\section*{Pyrometer bias from a narrow hot stripe}

\subsection*{Reading and conventions}

A line-shaped laser beam heats a germanium surface below melting. The temperature $T(y)$ peaks at $T_p$ on the line $y=0$ and is uniform along the line. A pyrometer at wavelength $\lambda$ weights all points with $|y|<W/2$ equally. Premises:
\begin{itemize}
\item The radiance follows Wien's law.
\item The emissivity $\varepsilon$ is constant over the view, and the instrument is set to the same $\varepsilon$.
\item The band is narrow, the response is proportional to radiance, and no stray light enters.
\end{itemize}
With $c_2=hc/k_B$ and a factor $K_\lambda$ that depends on wavelength alone,
\begin{equation}
L(T)=\varepsilon K_\lambda\,e^{-c_2/(\lambda T)} .
\end{equation}
The reading $T_a$ is the temperature of a uniform surface with the same mean radiance. Both $\varepsilon$ and $K_\lambda$ cancel:
\begin{equation}
e^{-c_2/(\lambda T_a)}=\frac1W\int_{-W/2}^{W/2}e^{-c_2/(\lambda T(y))}\,dy .
\end{equation}
Divide by the peak value $e^{-c_2/(\lambda T_p)}$ and take the logarithm:
\begin{equation}
\frac1{T_a}=\frac1{T_p}-\frac{\lambda}{c_2}\ln\Phi,\qquad
\Phi=\frac1W\int_{-W/2}^{W/2}\exp\!\left[-\frac{c_2}{\lambda}\left(\frac1{T(y)}-\frac1{T_p}\right)\right]dy .
\label{eq:reading}
\end{equation}
The integrand is at most 1, so $\Phi\le1$ and $T_a\le T_p$. The profile enters through the single number $\Phi$.

\subsection*{Smallest model: two patches}

Let the view hold a hot patch of width $b$ at $T_p$ and a remainder of width $W-b$ at $T_c<T_p$. Define
\begin{equation}
f=\frac bW,\qquad \beta=\frac{c_2}{\lambda T_p},\qquad
r=\exp\!\left[-\beta\left(\frac{T_p}{T_c}-1\right)\right].
\end{equation}
The integral in \eqref{eq:reading} becomes a sum of two terms:
\begin{equation}
\Phi_2=f+(1-f)\,r .
\label{eq:two}
\end{equation}
The bias follows in closed form. Equation \eqref{eq:reading} gives $T_a=T_p\beta/(\beta-\ln\Phi_2)$, hence
\begin{equation}
T_p-T_a=T_p\,\frac{\ln(1/\Phi_2)}{\beta+\ln(1/\Phi_2)} .
\end{equation}
For a dark remainder, $T_c\to0$, the ratio $r$ vanishes and
\begin{equation}
\frac1{T_a}=\frac1{T_p}-\frac{\lambda}{c_2}\ln\frac bW .
\label{eq:dark}
\end{equation}
The instrument spreads the light of the hot patch over the full view and assigns the diluted signal to a cooler uniform surface.

\subsection*{Patch width that represents a stripe}

Take the parabolic stripe
\begin{equation}
T(y)=T_p-\Delta T\,\frac{y^2}{w^2},
\label{eq:stripe}
\end{equation}
where $\Delta T$ is the drop at $y=w$. To lowest order in $y^2$,
\begin{equation}
\frac{c_2}{\lambda}\left(\frac1T-\frac1{T_p}\right)\simeq A\,\frac{y^2}{w^2},\qquad
A=\frac{c_2\Delta T}{\lambda T_p^2}=\beta\,\frac{\Delta T}{T_p}.
\end{equation}
Put the patch edges where this loss in the exponent equals a number $\kappa$. Then $b=2w\sqrt{\kappa/A}$, and the square-root dependence on $\lambda T_p^2/\Delta T$ is present for any fixed $\kappa$.

The value of $\kappa$ follows from equal collected light. The Gaussian signal has the area
\begin{equation}
\int_{-\infty}^{\infty}e^{-Ay^2/w^2}\,dy=w\sqrt{\frac{\pi}{A}} .
\end{equation}
A rectangle of unit height has the area $b$. Equality requires $\kappa=\pi/4$, so
\begin{equation}
b=w\sqrt{\frac{\pi\lambda T_p^2}{c_2\Delta T}},\qquad
F\equiv\frac bW=\frac wW\sqrt{\frac{\pi\lambda T_p^2}{c_2\Delta T}} .
\label{eq:F}
\end{equation}
With this width the dark two-patch model \eqref{eq:dark} gives the same reading as the linearised stripe with infinite limits:
\begin{equation}
\boxed{\;\frac1{T_a}=\frac1{T_p}-\frac{\lambda}{c_2}\ln F\;}
\label{eq:result}
\end{equation}

\subsection*{Comparison with the full parabola}

Two steps separate \eqref{eq:result} from the stripe \eqref{eq:stripe}: the infinite limits and the linearised exponent.

\textbf{Finite view.} With the linearised exponent and the true limits,
\begin{equation}
\Phi_W=F\,\mathrm{erf}\!\left(\frac{\sqrt\pi}{2F}\right).
\label{eq:finite}
\end{equation}
For $F\to0$ the error function tends to 1 and $\Phi_W/F\to1$. For $F\to\infty$, a view much narrower than $b$, $\Phi_W\to1$ and the bias vanishes. Equation \eqref{eq:result} would give $T_a>T_p$ there, against the bound $\Phi\le1$; its premise of a signal contained in the view is then broken.

\textbf{Curvature of $1/T$.} Set $s=\sqrt A\,y/w$. Without linearisation the exponent loss is
\begin{equation}
\beta\left(\frac{T_p}{T}-1\right)=\frac{s^2}{1-s^2/\beta}=s^2+\frac{s^4}{\beta}+\dots
\end{equation}
and the full signal is
\begin{equation}
\Phi=\frac{F}{\sqrt\pi}\int_{-s_m}^{s_m}\exp\!\left[-\frac{s^2}{1-s^2/\beta}\right]ds,\qquad s_m=\frac{\sqrt\pi}{2F}.
\label{eq:full}
\end{equation}
Expanding the integrand to first order in $1/\beta$ and extending the limits to infinity gives
\begin{equation}
\Phi\simeq F\left(1-\frac{3}{4\beta}\right).
\label{eq:curv}
\end{equation}
This relative correction contains neither $w$, $W$ nor $\Delta T$.

\textbf{Sign.} For $T>0$ the full loss is at least $s^2$. Therefore $\Phi\le\Phi_W<F$, and \eqref{eq:result} gives a reading above that of the full parabola. It understates the bias.

\textbf{Limit.} A positive temperature across the view requires $s_m^2<\beta$, that is $\beta>\pi/(4F^2)$. Hence $F\to0$ forces $\beta\to\infty$. The integrand in \eqref{eq:full} is bounded by $e^{-s^2}$ and tends to it at each fixed $s$, so by dominated convergence $\Phi/F\to1$. 

\subsection*{Numbers}

The peak is $T_p=$ 1050 K and the wavelength is 1.5 $\mu$m. The stripe is a model with assumed $\Delta T=$ 200 K and $w=$ 100 $\mu$m, viewed over an assumed $W=$ 300 $\mu$m. Germanium enters through the given peak temperature and the premise of constant emissivity. The results belong to this model.

With $c_2=$ 14.388 mm\,K the parameters are $\beta=$ 9.14, $A=$ 1.74 and $b=$ 134 $\mu$m. For the cold patch take the temperature of the parabola at the edge of the view, $T_c=$ 600 K, which gives $r=$ 0.00106.

\begin{center}
\begin{tabular}{lccc}
Model & Relative signal & $T_a$ (K) & $T_p-T_a$ (K)\\ \hline
Two patches, dark remainder \eqref{eq:result} & 0.4479 & 965.1 & 84.9\\
Two patches, remainder at $T_c$ \eqref{eq:two} & 0.4485 & 965.3 & 84.7\\
Linearised stripe, finite view \eqref{eq:finite} & 0.4456 & 964.6 & 85.4\\
First curvature term \eqref{eq:curv} & 0.4111 & 956.9 & 93.1\\
Full parabola \eqref{eq:full} & 0.4169 & 958.2 & 91.8
\end{tabular}
\end{center}

Equation \eqref{eq:result} lies 6.9 K above the full parabola, with the sign derived above. The width-weighted mean temperature of the two patches is 802 K, below their pyrometer reading: the instrument averages radiance, and the hot patch dominates it.

The plot below shows the reading $T_a$ against the view width $W$ for \eqref{eq:result}, \eqref{eq:finite} and \eqref{eq:full}, with $T_p=$ 1050 K, $\lambda=$ 1.5 $\mu$m, $\Delta T=$ 200 K and $w=$ 100 $\mu$m held fixed. For $W<b$ the dark two-patch model rises above $T_p$, while the two stripe models with a finite view stay below it. In wide views the linearised stripe merges with the two-patch model, and the full parabola remains a few kelvin lower.

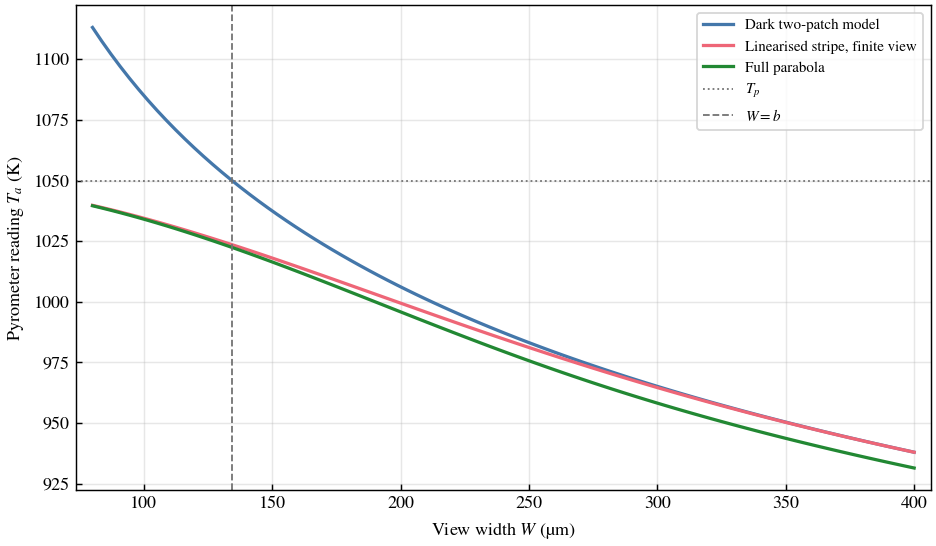

\subsection*{View width and wavelength}

\textbf{Width.} Two views $W_1$ and $W_2$ that both contain the patch and a dark remainder obey
\begin{equation}
\frac1{T_{a}(W_2)}-\frac1{T_{a}(W_1)}=\frac{\lambda}{c_2}\ln\frac{W_2}{W_1}.
\end{equation}
Neither $b$ nor $T_p$ appears on the right. A change between two such views thus cannot separate the two unknowns.

\textbf{Wavelength.} In \eqref{eq:F}, $b\propto\sqrt\lambda$, so
\begin{equation}
\frac{d}{d\lambda}\left(\lambda\ln\frac Wb\right)=\ln\frac Wb-\frac12 .
\end{equation}
The bias falls toward shorter wavelength when $W/b>\sqrt e$. Here $W/b=$ 2.23, which meets the condition. Since $b$ shrinks with $\lambda$, the condition persists at every shorter wavelength within \eqref{eq:result}.

\textbf{Two wavelengths.} Let $T_1$ and $T_2$ be the readings at $\lambda_1<\lambda_2$, and extrapolate $1/T_a$ linearly to $\lambda=0$:
\begin{equation}
\frac1{T_\times}=\frac{\lambda_2/T_1-\lambda_1/T_2}{\lambda_2-\lambda_1}.
\end{equation}
For a dark remainder and a hot patch of fixed $b$, \eqref{eq:dark} is linear in $\lambda$ and $T_\times=T_p$. For the stripe, $b$ changes with wavelength, and \eqref{eq:result} gives
\begin{equation}
\frac1{T_\times}=\frac1{T_p}+\frac{\lambda_1\lambda_2}{2c_2(\lambda_2-\lambda_1)}\ln\frac{\lambda_2}{\lambda_1}.
\end{equation}
Within \eqref{eq:result} the offset is free of $w$, $W$ and $\Delta T$, so for a parabolic stripe it can be subtracted without knowing these three values. With an assumed second wavelength $\lambda_1=$ 1.0 $\mu$m and $\lambda_2=$ 1.5 $\mu$m, the readings from \eqref{eq:result} are 978.2 K and 965.1 K. They extrapolate to $T_\times=$ 1005.4 K; subtracting the offset returns 1050.0 K.

\subsection*{Problem: from reading to peak}

The same stripe parameters $\Delta T$, $w$ and $W$ hold, and the instrument reads 940 K at 1.5 $\mu$m. Find $T_p$ from \eqref{eq:result}.

\textbf{Solution.} Since $F$ contains $T_p$, write $F=q/\beta$ with
\begin{equation}
q=\frac wW\sqrt{\frac{\pi c_2}{\lambda\Delta T}} .
\end{equation}
Equation \eqref{eq:result} becomes $c_2/(\lambda T_a)=\beta+\ln\beta-\ln q$, or
\begin{equation}
\beta e^{\beta}=q\,e^{c_2/(\lambda T_a)} .
\end{equation}
The right side is positive, so there is one real solution, on the principal branch $W_0$ of the Lambert function:
\begin{equation}
T_p=\frac{c_2}{\lambda\,W_0\!\left(q\,e^{c_2/(\lambda T_a)}\right)} .
\end{equation}
The numbers give $q=$ 4.09 and $T_p=$ 1023.1 K, a correction of 83.1 K to the reading.